# Deuterated benzenes: exchange parameters from a table of marks

**Marks.** A finite set on which a finite group $G$ acts splits into orbits, each equivalent to a coset space $G/H$, with the stabiliser $H$ defined up to conjugacy. A subgroup $K$ fixes $gH$ when $g^{-1}Kg\subseteq H$, so the number of cosets it fixes is

$$m(H,K)=\frac{|\{g\in G: g^{-1}Kg\subseteq H\}|}{|H|}.$$

I list the conjugacy classes of subgroups by increasing order, with $H$ labelling rows. A nonzero mark requires $K$ to be conjugate to a subgroup of $H$. The matrix $M$ of marks is therefore lower triangular, with diagonal $|N(H)|/|H|\ge1$, where $N(H)$ is the normaliser. With $n_H$ orbits of type $H$, $K$ fixes $f_K=\sum_H n_H\,m(H,K)$ points. Hence the row vector

$$n=fM^{-1}$$

is uniquely determined by the fixed points.

**Benzene.** I let $D_{6h}$ act on the $2^6$ isotope patterns of a regular planar hexagon. An orbit is an isomer, and its stabiliser is its point group. Every pattern is fixed by $\sigma_h$, so the ten classes containing $\sigma_h$ suffice. Superscripts $a$ and $b$ denote in-plane twofold axes through atoms and bond midpoints.

I weight a pattern with $k$ deuterons by $p^kq^{6-k}$. A pattern fixed by $K$ is constant on each $K$-orbit of sites, so the weighted $f_K$ has a factor $z_l=p^l+q^l$ for each site orbit of length $l$.

| Class | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 | 9 | 10 | $f$ |
|---|---|---|---|---|---|---|---|---|---|---|---|
| 1: $C_s$ | 12 | 0 | 0 | 0 | 0 | 0 | 0 | 0 | 0 | 0 | $z_1^6$ |
| 2: $C_{2h}$ | 6 | 6 | 0 | 0 | 0 | 0 | 0 | 0 | 0 | 0 | $z_2^3$ |
| 3: $C_{2v}^a$ | 6 | 0 | 2 | 0 | 0 | 0 | 0 | 0 | 0 | 0 | $z_1^2z_2^2$ |
| 4: $C_{2v}^b$ | 6 | 0 | 0 | 2 | 0 | 0 | 0 | 0 | 0 | 0 | $z_2^3$ |
| 5: $C_{3h}$ | 4 | 0 | 0 | 0 | 4 | 0 | 0 | 0 | 0 | 0 | $z_3^2$ |
| 6: $D_{2h}$ | 3 | 3 | 1 | 1 | 0 | 1 | 0 | 0 | 0 | 0 | $z_2z_4$ |
| 7: $C_{6h}$ | 2 | 2 | 0 | 0 | 2 | 0 | 2 | 0 | 0 | 0 | $z_6$ |
| 8: $D_{3h}^a$ | 2 | 0 | 2 | 0 | 2 | 0 | 0 | 2 | 0 | 0 | $z_3^2$ |
| 9: $D_{3h}^b$ | 2 | 0 | 0 | 2 | 2 | 0 | 0 | 0 | 2 | 0 | $z_6$ |
| 10: $D_{6h}$ | 1 | 1 | 1 | 1 | 1 | 1 | 1 | 1 | 1 | 1 | $z_6$ |

Setting $p=q=1$ gives $n=(1,0,5,2,0,2,0,1,0,2)$, or 13 isomers. The group conserves $k$, so the inversion holds for each $k$ separately, and $w=fM^{-1}$ sums the weights of each class's isomers:

$$w_1=p^3q^3,\qquad w_3=\sum_{k=1}^5p^kq^{6-k},\qquad w_4=p^2q^4+p^4q^2.$$

**Data and model.** My rounded mole fractions for classes 1, 3 and 4, made for this exercise, are $x_1=0.091$, $x_3=0.414$ and $x_4=0.123$, with independent standard errors of 0.002 each.

I model the sample as an unknown fraction $\phi$ of exchanged molecules, whose sites independently carry deuterium with unknown probability $p=1-q$, the rest being $\mathrm{C_6H_6}$. Column 1 gives the orbit sizes, so with $u=pq$,

$$x_1=12\phi u^3,\quad x_3=6\phi u(1-3u+u^2),\quad x_4=6\phi u^2(1-2u).$$

**Inversion.** Since $S=x_1+x_4=6\phi u^2$,

$$u=\frac{x_1}{2S},\qquad \phi=\frac{2S^3}{3x_1^2},\qquad p=\frac{1-\sqrt{1-4u}}{2}.$$

A real $p$ requires $x_1\le x_4$. These data cannot distinguish $p$ from $1-p$; I take the branch $p<1/2$.

**Errors.** With $\epsilon_i=\delta x_i/x_i$, differentiation gives, to first order,

$$\delta u=u(1-2u)(\epsilon_1-\epsilon_4),\qquad \delta p=\frac{\delta u}{1-2p},$$

$$\frac{\delta\phi}{\phi}=(6u-2)\epsilon_1+3(1-2u)\epsilon_4.$$

The sensitivity of $p$ diverges as $p\to1/2$. Adding the independent contributions in quadrature, I obtain

$$p=0.307\pm0.009,\qquad \phi=0.789\pm0.025,$$

with correlation coefficient $-0.91$.

The unused datum tests the model, which predicts $x_3=S(u^{-1}-3+u)$ with

$$\delta x_3=(u^{-1}-3+u)\,\delta S+S(1-u^{-2})\,\delta u.$$

Collecting the terms in $\delta x_1$ and $\delta x_4$ before squaring gives $x_3=0.410\pm0.015$, which agrees with the given 0.414 within one standard error.

The deuterium probability $p$ is varied in the plot, which shows the three model fractions on a logarithmic scale at fixed $\phi=0.789$. The curves are symmetric about $p=1/2$, so the data, drawn at both $p=0.307$ and $p=0.693$, fit the two branches equally well. The curve for $x_1$ lies below that for $x_4$ except at $p=1/2$, where they touch; both pass through their points by construction, so only the agreement for $x_3$ tests the model.

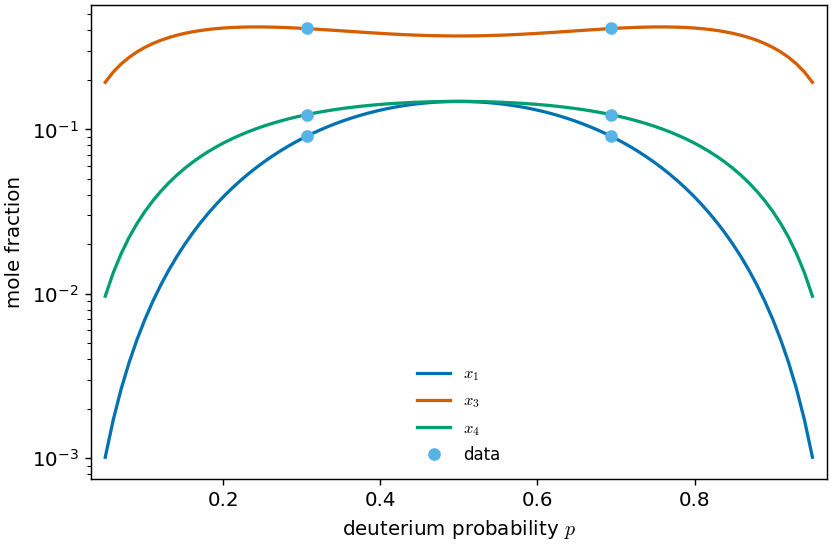

